Cuspidal edges in the cube plane

**1. Statement and conventions**

Take a cubic crystal of density ρ with elastic constants C11, C12, C44 in Voigt notation, referred to the cube axes x, y, z. The elastic energy is positive, and C11 > C44 and C12 + C44 > 0. Wave vectors k lie in the (001) plane, at the angle θ from [100]. Of the two branches polarised in this plane, the one with the lower frequency is the quasi-transverse branch. It is purely transverse along [100] and [110].

The slowness curve of this branch is concave at [100], and its wave front is folded about [100], if

(C12 + C44)² > C11(C11 − C44).  (1)

The same happens about [110] if

2(C11 − C44)² > (C11 + C12 + 2C44)(C12 + C44).  (2)

Both conditions are derived below for general constants. They are then recovered from a lattice with one atom per primitive cell and two springs, in which the position of every cusp has a closed form.

**2. Concavity and folding are the same event**

In the long-wavelength limit ω = k v(θ). Let n be the unit vector along k and t the unit vector along increasing θ, so that dn/dθ = t and dt/dθ = −n. The slowness curve is s = n/v. A prime denotes d/dθ. The curvature of a polar curve r(θ) has the sign of r² + 2r′² − r r″, and for r = 1/v this is

r² + 2r′² − r r″ = (v + v″)/v³.  (3)

The slowness curve is therefore concave, seen from outside, where v + v″ < 0.

The group velocity is the gradient of ω with respect to k:

V = v n + v′ t, dV/dθ = (v + v″) t.  (4)

The wave front at unit time is the curve traced by V(θ). Where v + v″ < 0 it runs backwards as θ increases. Where v + v″ changes sign, V stops and reverses, which makes a cusp.

A concave sector must end in cusps. The two in-plane branches do not touch under the stated premises, so v is smooth and periodic, and the integral of v + v″ over the full circle equals that of v, which is positive. Hence v + v″ is positive somewhere. If it is negative at a mirror direction such as [100] or [110], it changes sign on both sides of that direction, and the cusps come in symmetric pairs.

**3. The two conditions for general constants**

The in-plane wave equation is Γe = ρω²e, with polarisation e and

Γxx = C11kx² + C44ky²
Γyy = C44kx² + C11ky²
Γxy = (C12 + C44)kxky.  (5)

Its lower eigenvalue is

ρω² = ½(C11 + C44)k² − √{[½(C11 − C44)(kx² − ky²)]² + [(C12 + C44)kxky]²}.  (6)

For small ky/kx the square root is expanded, with C11 > C44:

ρω² = C44kx² + B ky² + O(ky⁴/kx²), B = C11 − (C12 + C44)²/(C11 − C44).  (7)

Thus ρv² = C44cos²θ + B sin²θ + O(θ⁴). At θ = 0 this gives v′ = 0 and ρvv″ = B − C44, so that

v + v″ = B/√(ρC44) at [100].  (8)

The slowness curve is concave there if B < 0, which is condition (1).

For [110], let k1 and k2 be the components of k along [110] and [−110]. Rotating Γ by 45° gives

Γ11 = L k1² + C′ k2²
Γ22 = C′ k1² + L k2²
Γ12 = (C11 − C44)k1k2,  (9)

with L = ½(C11 + C12 + 2C44) and C′ = ½(C11 − C12). This has the form of (5), with C11 replaced by L, C44 by C′, and C12 + C44 by C11 − C44. Since L − C′ = C12 + C44 > 0, the expansion is repeated unchanged:

v + v″ = B′/√(ρC′) at [110], B′ = L − (C11 − C44)²/(C12 + C44).  (10)

B′ < 0 is condition (2).

**4. A lattice with two springs**

Consider a model wiring metal with a body-centred cubic lattice of cube edge a and one atom of mass M per primitive cell. Each atom is joined to its eight nearest neighbours by central springs K1 and to its six second neighbours by central springs K2. Both are positive, and the springs are unstretched at equilibrium.

A central spring K along the unit vector m with bond vector R contributes K mᵢmⱼ(1 − cos k·R) to the dynamical matrix D, where De = Mω²e. Put α = kxa/2 and β = kya/2. Summing over neighbours at kz = 0 gives

Dxx = (8K1/3)(1 − cos α cos β) + 4K2 sin²α
Dyy = (8K1/3)(1 − cos α cos β) + 4K2 sin²β
Dxy = (8K1/3) sin α sin β.  (11)

The elements Dxz and Dyz cancel in the sum, so two in-plane modes remain. Expanding to second order in k and multiplying by ρ/M = 2/a³ reproduces (5) with

C44 = C12 = 2K1/(3a), C11 = 2K1/(3a) + 2K2/a.  (12)

One dimensionless number fixes the shape of the slowness curve:

b = 3K2/(2K1) = (C11 − C12)/(2C44) = 1/A,  (13)

where A is the anisotropy ratio 2C44/(C11 − C12). Equation (6) becomes

ρv² = C44 w, w = 1 + b − u, u = √(b²cos²2θ + sin²2θ).  (14)

At [100], u = b and w = 1. At [110], u = 1 and w = b.

**5. Every cusp from one cubic equation**

From (14), u² = b² + (1 − b²)sin²2θ. Differentiation gives

u′² = 4(1 + b² − u² − b²/u²), u″ = 4(b²/u³ − u).  (15)

With v = √(C44/ρ)·√w and w′ = −u′, the curvature factor is

v + v″ = √(C44/ρ) (4w² − 2wu″ − u′²)/(4w^(3/2)).

Inserting w = 1 + b − u and (15), the terms in u and u² cancel, and

v + v″ = √(C44/ρ) · bF(u)/(u³w^(3/2)), F(u) = 2u³ + 3bu − 2b(1 + b).  (16)

F increases with u, so it has one real zero uc. Cardano's formula gives

uc = ∛(G + H) − ∛(G − H), H = b(1 + b)/2, G = √(H² + b³/8).  (17)

Between [100] and [110], u runs monotonically from b to 1 if b ≠ 1. There is a cusp inside this interval precisely when F has opposite signs at its ends:

F(b) = b(2b² + b − 2), F(1) = 2 + b − 2b².  (18)

For b < 1, F(1) is positive, and a cusp requires F(b) < 0. For b > 1, F(b) is positive, and a cusp requires F(1) < 0. Hence:

• fold about [100]: b < (√17 − 1)/4, or A > (√17 + 1)/4 = 1.28;
• fold about [110]: b > (√17 + 1)/4, or A < (√17 − 1)/4 = 0.781;
• no fold between these values.

The general statement agrees. Inserting (12) in (7) and (10) gives

B/C44 = 1 + 2b − 2/b = F(b)/b², B′/C44 = 2 + b − 2b² = F(1).  (19)

Conditions (1) and (2) therefore have the same signs and thresholds as the complete solution. The two thresholds are reciprocal because (14) obeys w(b, θ) = b w(1/b, 45° − θ). Replacing b by 1/b rotates the slowness curve by 45° and changes its scale, which turns a fold about [100] into one about [110].

The cusp directions of the wave normal follow from

sin²2θc = (uc² − b²)/(1 − b²).  (20)

**6. A strongly anisotropic model metal**

Assume K1 = 36 N/m, K2 = 3 N/m, a = 0.3 nm and M = 60 amu. Equation (12) gives C11 = 100 GPa and C12 = C44 = 80.0 GPa. Then b = 0.125 and A = 8.00, well inside the range for folding about [100]. For comparison, K2 is also given the assumed values 24 N/m and 48 N/m, with K1 unchanged.

K2 (N/m) | b | B/C44 | B′/C44 | fold
3 | 0.125 | −14.8 | 2.09 | about [100]
24 | 1.00 | 1.00 | 1.00 | none
48 | 2.00 | 4.00 | −4.00 | about [110]

In the first crystal, (17) gives uc = 0.402, and (20) gives θc = 11.3°. The slowness curve is concave within this angle on either side of [100]. In the third crystal the concave sector has a half-width of 14.0° about [110].

The plot below shows v + v″ in units of √(C44/ρ) from [100] to [110] for the three crystals, with K1 = 36 N/m throughout. The slowness curve is concave where the plotted value is negative, and each crossing of zero marks a cusp. The curve for K2 = 3 N/m is negative next to [100], that for K2 = 48 N/m is negative next to [110], and that for K2 = 24 N/m stays positive.

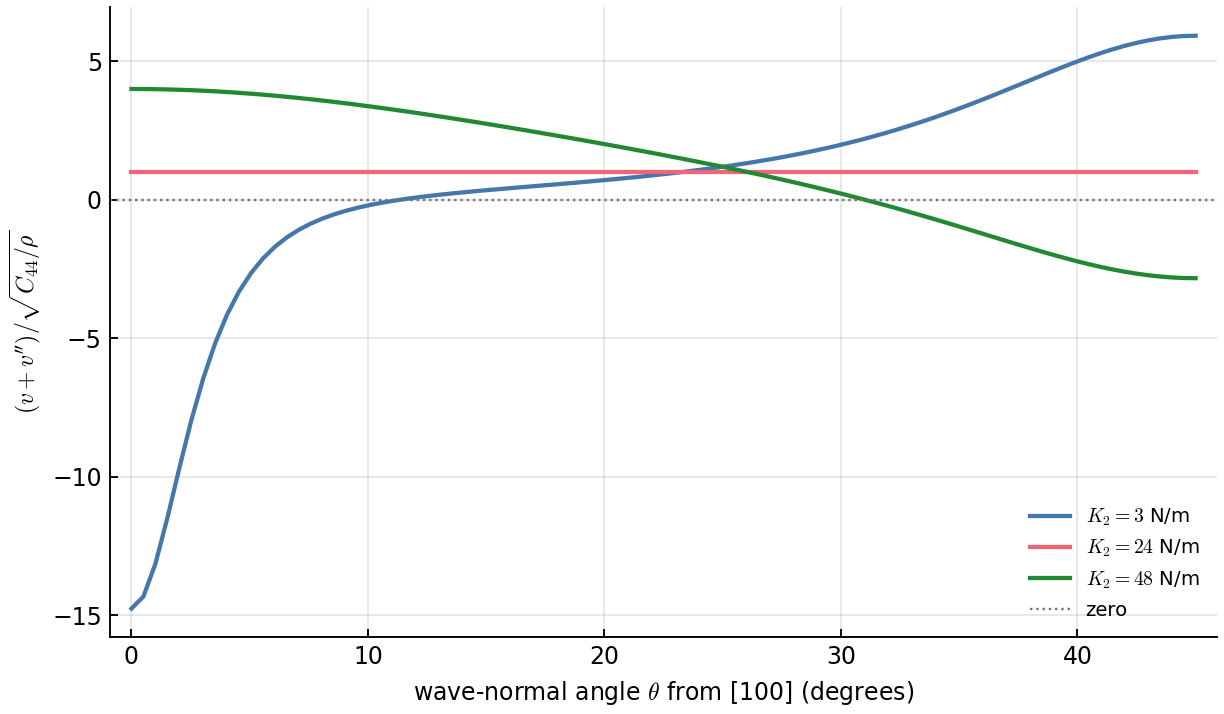

In the first crystal the folded part of the wave front is wider than the concave sector that produces it. The direction φ of V satisfies

φ = θ + arctan(v′/v), v′/v = −u′/(2w).  (21)

For the first crystal, the wave normal at +θc sends energy to φ = −39.0°, on the other side of [100]. The normal at −θc gives the opposite angle. Since dφ/dθ = v(v + v″)/(v² + v′²), φ rises from −45° to the upper cusp angle, falls to the lower one, and rises again to 45° as θ goes from [1−10] to [110]. Each energy direction strictly between the cusps is thus reached by three wave normals, and each direction between a cusp and the nearest ⟨110⟩ direction by one.

**7. Three rays along [100]**

The fold can be read directly from the rays that carry energy along [100]. They satisfy ∂ω/∂ky = 0. One solution is ky = 0. For the others set Y = ky²/kx² = tan²θ. Equation (14), multiplied by k² and differentiated, requires

(1 + b)√[b²(1 − Y)² + 4Y] = 2 − b²(1 − Y).  (22)

Squaring gives a quadratic in Y. The root for which the right side of (22) is positive is

Y = 1 − 2/b² + 2(1 + b)S/b², S = √[(1 − b²)/(1 + 2b)].  (23)

For b < 1 this Y is positive if 4(1 − b²) > b²(1 + 2b). The difference of the two sides factorises as (b + 2)(2 − b − 2b²), so the extra rays appear at the threshold already found for (1).

At ∂ω/∂ky = 0 the group speed along [100] is ω/kx, because ω is homogeneous of first degree in k. Equation (22) makes the square root equal to 2S. The speeds are therefore

V1 = √(C44/ρ), V2 = V1√[(1 + b)(1 + Y) − 2S].  (24)

In the strongly anisotropic model, the two oblique wave normals lie at ±41.6° from [100]. The speeds are V1 = 3290 m/s and V2 = 1600 m/s.

Let a film of this metal have an assumed thickness of 500 nm and its normal along [100]. A line source on one face, parallel to [001] and uniform along its length, emits long waves with wave vectors in the (001) plane towards a detector directly opposite. The unreflected quasi-transverse signal arrives first after 152 ps, by the ray with its wave normal along [100], and again after 313 ps, by the two oblique rays together.

**8. How the lattice approaches the limit**

The lattice also gives the corresponding condition at finite wave vector. Let 0 < α < π and let β be small. The lower eigenvalue of (11) is

Mω² = (8K1/3)(1 − cos α) + (4K1/3)(cos α + 2b − 2/b)β² + O(β⁴).  (25)

The first term increases with α. A contour of constant frequency is therefore concave at [100] if

cos α + 2b − 2/b < 0.  (26)

For α → 0 this becomes B < 0, as (19) requires. Since cos α < 1 at finite α, a contour can be concave in a crystal whose slowness curve is convex.

As an example, assume K2 = 21.6 N/m with K1 and a unchanged. Then b = 0.900, which lies above the long-wave threshold 0.781, and the slowness curve has no fold. Condition (26) is first met at α = 1.13 rad, where the wavelength along [100] is πa/α = 0.830 nm. For larger α, up to π, the constant-frequency contour is concave at [100]. The group velocity is normal to this contour, so its direction there turns backwards as the wave vector moves across [100]. Condition (1) is thus the long-wave limit of a criterion that, in this lattice, depends on frequency.